# Hilbert's invariant integral and the Weierstrass sufficiency theorem

## The statement

**1. At "minimum".** Let

$$J[y]=\int_a^b F(x,y,y')\,dx ,$$

where $F(x,y,q)$ has continuous second derivatives for all real slopes $q$ and all points $(x,y)$ of a region $D$. The region is a connected part of the strip $a\le x\le b$, open relative to the strip, and derivatives are taken to be continuous up to its edges. A *comparison curve* is a continuous, piecewise continuously differentiable graph $y(x)$ in $D$ that joins two fixed points $A$ and $B$, at $x=a$ and $x=b$.

A comparison curve $y_0$ is a *weak* minimum if, for some $\delta>0$, $J[y]\ge J[y_0]$ whenever both $|y-y_0|<\delta$ and $|y'-y_0'|<\delta$ throughout. It is a *strong* minimum if the bound on $|y-y_0|$ suffices, with the slope left free.

**2. At "field of extremals".** An extremal is a solution of the Euler equation

$$\frac{d}{dx}F_q(x,y,y')=F_y(x,y,y'). \tag{1}$$

A *field* is a family of extremals, its *leaves*, with one leaf through each point of $D$ and with a continuously differentiable slope $p(x,y)$. The leaves thus solve $y'=p(x,y)$. The curve $y_0$ under test is required to be a leaf.

Subscripts on $F$ denote partial derivatives with respect to its own three arguments. The short forms $F(p)$ and $F_q(p)$ mean that the third argument is $p(x,y)$, and $F(y')$ means that it is the slope of the comparison curve. In all three the point $(x,y)$ is the same.

**3. At "the theorem".** Define Hilbert's integral along a curve $C$ in $D$, and the Weierstrass excess function, by

$$I[C]=\int_C\big[F(p)+(y'-p)F_q(p)\big]\,dx , \tag{2}$$

$$E(x,y,p,q)=F(x,y,q)-F(x,y,p)-(q-p)F_q(x,y,p). \tag{3}$$

For a field on a simply connected region there are three claims.

- There is a function $S(x,y)$ such that $I[C]$ equals the change of $S$ between the ends of $C$, whatever the path.
- Every comparison curve satisfies

$$\Delta J\equiv J[y]-J[y_0]=\int_a^b E\big(x,y,p(x,y),y'\big)\,dx . \tag{4}$$

- If $E(x,y,p(x,y),q)\ge0$ at all points of $D$ and for all real $q$, then $y_0$ is a strong minimum.

## First derivation: a closed differential form

**4. At "the integrand is linear in the slope".** Introduce two functions of position,

$$P(x,y)=F_q(p),\qquad H(x,y)=pP-F(p).$$

Since $y'\,dx=dy$, the integral (2) is an ordinary line integral in the plane:

$$I[C]=\int_C (P\,dy-H\,dx).$$

Its coefficients belong to the field and contain no reference to $C$. The form is closed when $P_x+H_y=0$. These derivatives are taken in the plane, so they include the dependence through $p(x,y)$.

**5. At "the integral is independent of the path".** The chain rule gives

$$H_y=p_yP+pP_y-F_y(p)-F_q(p)\,p_y=pP_y-F_y(p),$$

because the two terms in $p_y$ cancel by the definition of $P$. Therefore

$$P_x+H_y=(P_x+pP_y)-F_y(p). \tag{5}$$

The bracket is the derivative of $F_q$ along the leaf through the point. The right side of (5) is thus the difference of the two sides of the Euler equation (1) on that leaf. A leaf passes through every point, so the form is closed throughout $D$. Read backwards, (5) shows that a slope function whose form is closed has extremals as its integral curves.

By the Poincaré lemma, a closed form with continuously differentiable coefficients on a simply connected region has a potential. Hence there is a function $S$ with

$$S_y=P,\qquad S_x=-H,\qquad I[C]=S(\text{end})-S(\text{start}). \tag{6}$$

This is the first claim.

**6. At "subtracting".** The integrals $J[y]$ and $J[y_0]$ run along different curves, so their integrands cannot yet be compared point by point. On $y_0$, however, $y_0'=p$, the second term of (2) vanishes, and $I[y_0]=J[y_0]$. Path independence then moves this integral onto the comparison curve:

$$J[y_0]=I[y_0]=S(B)-S(A)=I[y].$$

Now $\Delta J=J[y]-I[y]$ is a single integral along $y$. Its integrand is $F(y')-F(p)-(y'-p)F_q(p)=E$, which proves (4). If $E\ge0$, then $J[y]\ge J[y_0]$ for every comparison curve in $D$. No expansion in $y-y_0$ or $y'-y_0'$ has been made.

## Second derivation: a sliding junction

**7. At "a family of extremals".** Start afresh from extremals $y=\varphi(x,u)$, defined for $a\le x\le b$ and labelled by $u$ in an open interval. Let $\varphi$ have continuous second derivatives, let $\varphi_u>0$, and let $y_0(x)=\varphi(x,u_0)$. Take for $D$ the region that the family covers.

Since $\varphi$ increases strictly with $u$, each point of $D$ has one label, and by the implicit function theorem that label is a smooth function of position. A comparison curve can therefore be written as $y(x)=\varphi(x,u(x))$, with $u(a)=u(b)=u_0$. With $p=\varphi_x$, differentiation gives

$$y'-p=\varphi_u\,u'. \tag{7}$$

The difference of slopes thus measures the rate at which the curve crosses the leaves.

**8. At "the action along a leaf".** Define

$$W(x,u)=W_0(u)+\int_a^x F\big(\xi,\varphi(\xi,u),\varphi_\xi(\xi,u)\big)\,d\xi ,$$

where the starting value $W_0$ is still to be chosen. At once $W_x=F(p)$. Differentiating under the integral sign and integrating by parts gives

$$W_u=W_0'+\int_a^x\big(F_y\varphi_u+F_q\varphi_{\xi u}\big)\,d\xi$$

$$\phantom{W_u}=W_0'+\big[F_q\varphi_u\big]_a^x+\int_a^x\Big(F_y-\frac{d}{d\xi}F_q\Big)\varphi_u\,d\xi .$$

The last integral vanishes by (1). The term at the lower limit is a function of $u$ alone, so one quadrature supplies a $W_0$ with $W_0'=(F_q\varphi_u)_{x=a}$, which cancels it. With this choice

$$W_x=F(p),\qquad W_u=F_q(p)\,\varphi_u . \tag{8}$$

**9. At "deform one curve into the other".** For $a\le t\le b$ build a composite path. It follows the leaf with label $u(t)$ from $x=a$ to the junction $(t,y(t))$, and then follows the comparison curve to $B$. Its action, with the starting value included, is

$$K(t)=W\big(t,u(t)\big)+\int_t^b F(x,y,y')\,dx .$$

At $t=a$ the path is the comparison curve, and at $t=b$ it is $y_0$:

$$K(a)=W_0(u_0)+J[y],\qquad K(b)=W_0(u_0)+J[y_0].$$

Between the corners of $y$, equations (7) and (8) give

$$K'(t)=F(p)+F_q(p)\,\varphi_u u'-F(y')=F(p)+(y'-p)F_q(p)-F(y')=-E .$$

The function $K$ is continuous at the corners, so $\Delta J=K(a)-K(b)=\int_a^bE\,dt$. This is (4). The excess function is the rate at which action is saved as the junction slides towards $B$. If $E\ge0$, then $K$ never rises, and $J[y]\ge J[y_0]$.

**10. At "the invariant integral follows".** Take any piecewise continuously differentiable graph in $D$, with arbitrary ends. By (7) and (8),

$$\frac{d}{dx}W\big(x,u(x)\big)=F(p)+(y'-p)F_q(p),$$

which is the integrand of (2). Define $S$ by $S(x,\varphi(x,u))=W(x,u)$. Then $I$ is the change of $S$, which is the first claim. The derivatives of this function are $S_y=W_u/\varphi_u=F_q(p)$ and $S_x=W_x-pS_y=F(p)-pF_q(p)$. They agree with (6), so the two constructions of $S$ differ by a constant.

## From the inequality to the minimum

**11. At "hence a strong minimum".** The graph of $y_0$ is compact and $D$ is relatively open, so $D$ contains a tube $|y-y_0|<\delta$. Every curve in the tube obeys $J[y]\ge J[y_0]$, whatever its slope. This completes the third claim by either route.

Suppose further that $E>0$ for $q\ne p$. Then $\Delta J=0$ forces $y'=p(x,y)$ on each smooth piece. The solution of this equation through $A$ is unique, because $p$ is continuously differentiable. Hence $y=y_0$, and the minimum is strict.

**12. At "the sign of $E$".** By (3), $E$ is the height of the graph of $F$ against $q$ above its tangent at $q=p$. Taylor's theorem with the integral remainder gives

$$E=(q-p)^2\int_0^1(1-\tau)\,F_{qq}\big(x,y,p+\tau(q-p)\big)\,d\tau . \tag{9}$$

Thus $F_{qq}>0$ for all slopes and at all points of $D$ is sufficient for a strict strong minimum on a leaf of a field.

## What each route assumes

**13. At the first route.** It uses a continuously differentiable slope function, the Euler equation at each point, and a simply connected region. The last premise enters at the step from (5) to (6). The leaves need no labels, and they need not reach from $x=a$ to $x=b$. Path independence is proved first, and (4) is deduced from it.

**14. At the second route.** It uses a twice continuously differentiable family whose leaves span the whole interval, with $\varphi_u>0$. The Euler equation enters through an integration by parts, and the Poincaré lemma is not used. Equation (4) is proved without path independence.

These premises imply those of the first route. The map $(x,u)\mapsto(x,\varphi)$ carries a rectangle one-to-one onto $D$ with a continuous inverse, so $D$ is simply connected, and $p=\varphi_x$ is continuously differentiable in $x$ and $y$.

Both routes require fixed end points, comparison curves that stay in $D$, and a $y_0$ that is a leaf. Neither uses the sign of $E$ to obtain (4). The next two comments show that neither the field nor the sign condition away from $y_0$ can be dropped.

**15. At "embedded in a field".** In dimensionless variables take $F=\tfrac12(q^2-y^2)$ on $0\le x\le b$, with $y_0=0$. Here $E=\tfrac12(q-p)^2\ge0$. Nevertheless

$$J\big[\varepsilon\sin(\pi x/b)\big]=\frac{\varepsilon^2(\pi^2-b^2)}{4b},$$

which lies below $J[y_0]=0$ for $b>\pi$, however small the nonzero amplitude $\varepsilon$ is. By the theorem, no field can then contain $y_0$. The second route shows the obstruction directly. Every extremal is a combination of $\cos x$ and $\sin x$, so $\varphi_u$ is such a combination too, and it has a zero in every interval longer than $\pi$.

**16. At "at all points of $D$".** Take $F=q^2-4yq^3+2xq^4$ on $0\le x\le1$, with $y_0=0$. The horizontal lines are extremals and form a field with $p=0$, for which $E=F$. On $y_0$ itself, $E=q^2+2xq^4\ge0$ for every slope. Also $F\ge q^2(1-4|yq|)\ge0$ when $|y|$ and $|q|$ are below $\tfrac12$, so $y_0$ is a weak minimum.

Now let $y$ rise linearly to a height $k>0$ at $x=\ell$ and fall linearly to zero at $x=1$. Integration over the two segments gives

$$J=\frac{k^2}{\ell(1-\ell)}+\frac{k^4(3-\ell)}{(1-\ell)^3}-\frac{k^4}{\ell^2}.$$

For any fixed $k$ this tends to $-\infty$ as $\ell\to0$. So $y_0$ is not a strong minimum. The reason is that (4) evaluates $E$ on the comparison curve, and at points off the axis $E$ takes negative values.

## Refraction as a path of least time

**17. At "Fermat's principle".** Model an air to silica interface by two uniform, isotropic, nondispersive media in which light travels at the speed $c/n$. The assumed indices are $n_1=$ 1 for $x<0$ (air) and $n_2=$ 1.5 for $x>0$ (silica). All numerical results below belong to this model. The travel time is $L/c$, where the optical length $L$ is the functional $J$ with

$$F=n_i\sqrt{1+q^2}$$

in medium $i$. Angles are measured from the $x$ axis, which is the normal to the interface, so that $q=\tan\theta$. Equation (1) makes the slope constant in each medium.

Put $A=(-d_1,0)$ and $B=(d_2,w)$ with $d_1$, $d_2$ and $w$ positive. Two straight segments that meet at $(0,h)$ have

$$L(h)=n_1\sqrt{d_1^2+h^2}+n_2\sqrt{d_2^2+(w-h)^2},$$

$$L'(h)=n_1\sin\theta_1-n_2\sin\theta_2 .$$

The derivative increases strictly with $h$, is negative at $h=0$ and is positive at $h=w$. It therefore has a single zero $h_0$, where Snell's law holds:

$$n_1\sin\theta_1=n_2\sin\theta_2\equiv\beta . \tag{10}$$

From here on $\theta_1$ and $\theta_2$ are the angles of this ray, and $L_0=L(h_0)$. So far the ray has been compared with two-segment paths alone.

**18. At "the index jumps".** The jump of $F$ at $x=0$ violates the smoothness premise, so each route is applied to the two sides separately and then joined.

In the first route there are two potentials, $S_-$ on the left and $S_+$ on the right. For a curve that crosses at height $h$,

$$I=S_+(B)-S_-(A)+\big[S_-(0,h)-S_+(0,h)\big].$$

The derivative of the bracket with respect to $h$ is $P_--P_+$. Path independence is therefore equivalent to the continuity of $P$ across the interface. When it holds, a choice of constant makes $S$ continuous. A jump of $H$ is allowed, because $dx=0$ along the interface.

In the second route the leaves are continuous but have a corner. The integration by parts in comment 8 leaves the extra term $(P_--P_+)\varphi_u$ at $x=0$, and the same condition removes it. Since $P=n_i\sin\theta_i$, both routes require Snell's law on every leaf.

**19. At "choose a field".** The rays that fan out from $A$ have no single slope at $A$, so they do not form a field on a region containing it. Take instead the translates of the Snell ray parallel to the interface:

$$\varphi(x,u)=u+x\tan\theta_i ,\qquad u_0=h_0 .$$

They cover the plane, have $\varphi_u=1$, and all obey (10). The first route has $P=\beta$ and $H=-n_i\cos\theta_i$, so

$$S=n_i\,x\cos\theta_i+\beta y . \tag{11}$$

The second route, with a suitable constant in $W_0$, has $W=\beta u+n_ix/\cos\theta_i$. Substituting $u=y-x\tan\theta_i$ gives (11) again. This $S$ is continuous at $x=0$ and satisfies $|\nabla S|=n_i$ in each medium. Its level lines are perpendicular to the rays, and

$$L_0=S(B)-S(A)=n_1d_1\cos\theta_1+n_2d_2\cos\theta_2+\beta w .$$

**20. At "the time is least".** With $p=\tan\theta_i$ and $q=\tan\theta$, equation (3) becomes

$$E=n_i\left[\sqrt{1+q^2}-\frac{1+pq}{\sqrt{1+p^2}}\right]=n_i\,\frac{1-\cos(\theta-\theta_i)}{\cos\theta}.$$

It is positive for $q\ne p$, in agreement with (9) and $F_{qq}=n_i(1+q^2)^{-3/2}$. The element of arc length is $ds=dx/\cos\theta$, so (4) reads

$$L-L_0=\int n_i\big[1-\cos(\theta-\theta_i)\big]\,ds\ \ge0 . \tag{12}$$

The field covers the whole strip, so the Snell ray is faster than every other comparison curve, near or far.

**21. At "paths that turn back".** Let a path from $A$ to $B$ consist of finitely many smooth arcs, each lying in one medium or along the interface. It need not be a graph, and it may cross the interface several times. On an arc in medium $i$ with direction $\theta$, equation (11) gives $dS=n_i\cos(\theta-\theta_i)\,ds$. Since $S$ is continuous, its changes along the arcs add up to $L_0$, and each such arc contributes to $L-L_0$ as in (12).

An arc along the interface contributes $\int(n\,ds-\beta\,dy)$. This is positive with either index for $n$, because (10) makes $\beta$ smaller than both. Hence $L=L_0$ requires the path to follow the field direction throughout, which makes it the leaf through $A$. The Snell ray is the unique path of least time in this larger class too.

**22. At "by how much".** Take $d_1=$ 10 mm, $d_2=$ 10 mm and $w=$ 15 mm. Then $h_0=$ 9.744 mm, $\theta_1=$ 44.3° and $\theta_2=$ 27.7°. The least optical length is $L_0=$ 30.91 mm, and the least time is 103.1 ps.

Three competitors are the straight line $AB$, the parabola $y=w(x+d_1)^2/(d_1+d_2)^2$, and the rippled ray $y=y_0+\varepsilon\sin(2\pi x/\Lambda)$. For the ripple take $\varepsilon=$ 0.1 mm and $\Lambda=$ 1 mm, so that each medium holds a whole number of periods. The table gives the excess optical length from the lengths themselves and from the right side of (4).

| Path | $L-L_0$ (mm) | $\int E\,dx$ (mm) | Delay (ps) |
|---|---|---|---|
| Straight line | 0.3420 | 0.3420 | 1.14 |
| Parabola | 2.646 | 2.646 | 8.83 |
| Rippled ray | 1.406 | 1.406 | 4.69 |

The slope of the ripple is $(2\pi\varepsilon/\Lambda)\cos(2\pi x/\Lambda)$. Dividing $\varepsilon$ and $\Lambda$ by the same whole number therefore leaves the average of $E$ over a period, and with it the delay, unchanged. These curves approach the ray uniformly while their slopes do not approach its slope. They leave every sufficiently small weak neighbourhood of the ray out of account, yet they enter every tube around it, and (12) shows that each of them is slower.

The two sides of (4) are compared in the figure for the two-segment paths of comment 17, with the crossing height $h$ varied and the indices and end points held fixed. The integrals of $E$ in air and in silica add up to $L(h)-L_0$ at every $h$; neither is ever negative, and both vanish only for the Snell ray, at $h_0=$ 9.744 mm. The straight line of the table crosses at $h=$ 7.5 mm, where the two parts together give 0.3420 mm.

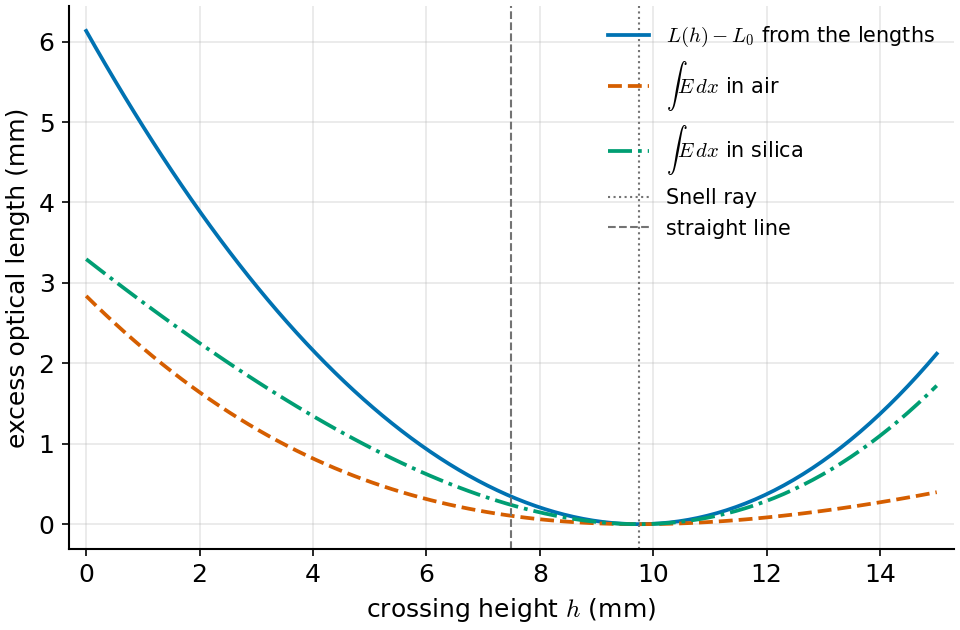

